Gel point and residual soluble fraction of a crosslink-frozen resist

A first resist pattern is frozen by crosslinking before the second resist is coated. The soluble fraction s is the mass fraction of polymer in finite clusters; the rest is gel.

1. Premises and dimensionless groups

Crosslinks join randomly chosen repeat units. There is no scission, and finite clusters contain no loops. Chain lengths follow the most probable distribution. A crosslink has two ends, so it makes two crosslinked units.

Let c be the amount of crosslinked units per mass of polymer, Mw the weight-average molar mass and m₀ the molar mass of a repeat unit. These three quantities form two independent dimensionless groups:

g = c Mw, the crosslinked units per weight-average chain
N = Mw/m₀, the weight-average number of repeat units

Hence s = F(g, N). The fraction of repeat units that are crosslinked is q = g/N. Density enters only when c is converted to a number per volume.

2. Long chains: N → ∞ at fixed g

A chain is soluble if every crosslink on it leads to a finite cluster. Let t be the chain length divided by the number average. The mass distribution is t exp(−t), and the weight average is t = 2, so a chain of length t carries a Poisson number of crosslinks with mean gt/2. A crosslink leads to a finite cluster with probability s, which gives

s = ∫₀^∞ t exp(−t) exp[−g(1−s)t/2] dt = 1/[1 + g(1−s)/2]²

Take the square root and write 1−s = (1−√s)(1+√s). One root is s = 1. Dividing out 1−√s leaves the other:

s + √s = 2/g, or √s = [√(1 + 8/g) − 1]/2

The branching process selects the smallest root in [0, 1]. So s = 1 for g ≤ 1, and the second root applies for g > 1. Freezing begins at g = 1.

3. Small and large g

Just above the gel point, set g = 1 + ε and √s = 1 − aε + bε². Matching powers in s + √s = 2 − 2ε + 2ε² gives 3a = 2 and 3b + a² = 2, so a = 2/3 and b = 14/27. Then

s = 1 − (4/3)ε + (40/27)ε² + …

Far above it, expanding the square root in 1/g gives

s = 4/g² − 16/g³ + 80/g⁴ − …

The closed form is singular at g = 0 and g = −8. The first series therefore converges for 1 < g < 2 and the second for g > 8.

The local exponent marks the crossover:

−d ln s/d ln g = 2(1+√s)/(1+2√s)

It rises from 4/3 at the gel point to 2 at large g. It is halfway, at 5/3, when √s = 1/4, which is s = 1/16 and g = 32/5.

At fixed c, the same limits describe chain mass: no gel for Mw ≤ 1/c, and s → 4/(c Mw)² for c Mw ≫ 1.

4. Finite chain length

For a finite N, let v be the probability that a crosslink leads to a finite cluster. The chain it reaches, with n units, has n−1 other units, each crosslinked with probability q. Averaging [1 − q(1−v)]ⁿ⁻¹ over the discrete most probable mass distribution gives, above the gel point,

v + √v = 2/[g(1 − 1/N)], s = v[1 − q(1−v)]

The soluble fraction has the extra factor because all n units of a randomly chosen chain count. The gel point moves to

g = N/(N−1) = 1 + 1/N + …

Since q cannot exceed 1, a gel requires N > 2. At fixed g > 1, with s₀ the long-chain result,

s = s₀ + (1/N) · 2√s₀(3s₀ − 1)/(1 + 2√s₀) + …

The correction is positive for s₀ > 1/3 and negative below. For 1 ≪ g ≪ N its relative size tends to −g/N = −q. The long-chain law thus needs both N ≫ 1 and g ≪ N.

5. Numbers for the model ArF methacrylate resist

Mw is 10 kg/mol. The repeat-unit molar mass is assumed to be 200 g/mol and the density 1.2 g/cm³, so N = 50.

In the long-chain limit, freezing begins at c = 0.100 mol/kg, or one crosslink per 27.7 nm³. The finite-chain gel point is g = 1.020.

At large g the finite-chain soluble fraction drops ever further below the long-chain law in relative terms, while the long-chain law itself approaches its limit 4/g² from below. The curves show s against g on logarithmic axes, with N held at 50 for the finite chains.

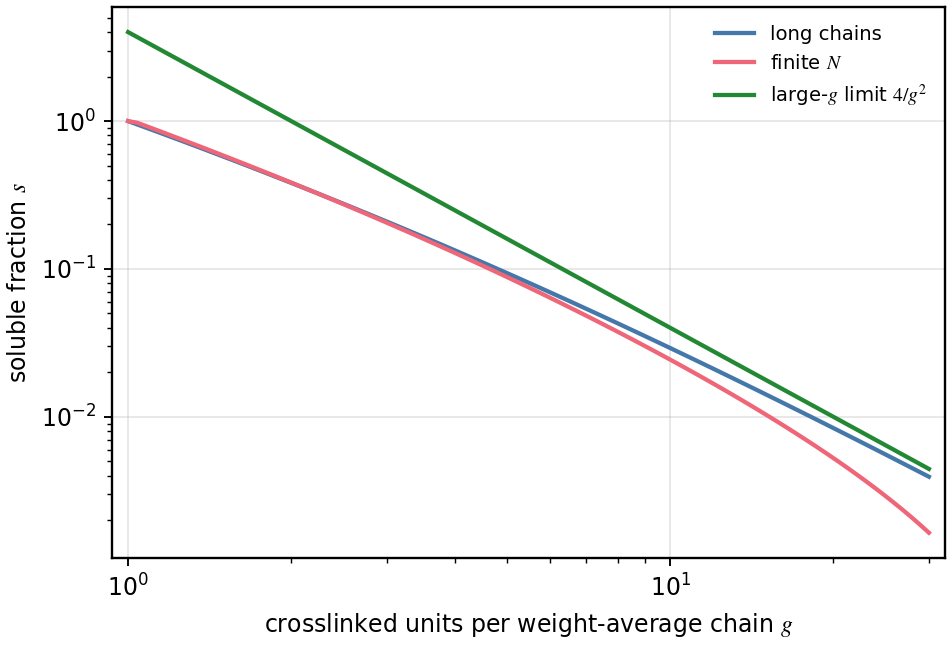

Columns: g | s, long chains | s, series through the terms shown | s, finite N
1.1 | 0.880 | 0.881 (near gel) | 0.902
1.2 | 0.782 | 0.793 (near gel) | 0.800
4 | 0.134 | neither converges | 0.129
12 | 0.0212 | 0.0224 (large g) | 0.0168
20 | 0.00839 | 0.00850 (large g) | 0.00526

For a target s = 0.05, the long-chain law requires g = 7.31, hence q = 0.146. At that g the finite-chain formula gives s = 0.0446, and its first-order form gives 0.0447.

If c is proportional to the freezing dose, g is also the dose divided by the long-chain gel dose. In the long-chain law, a small relative dose loss at the target raises s by a relative amount 1.69 times as large.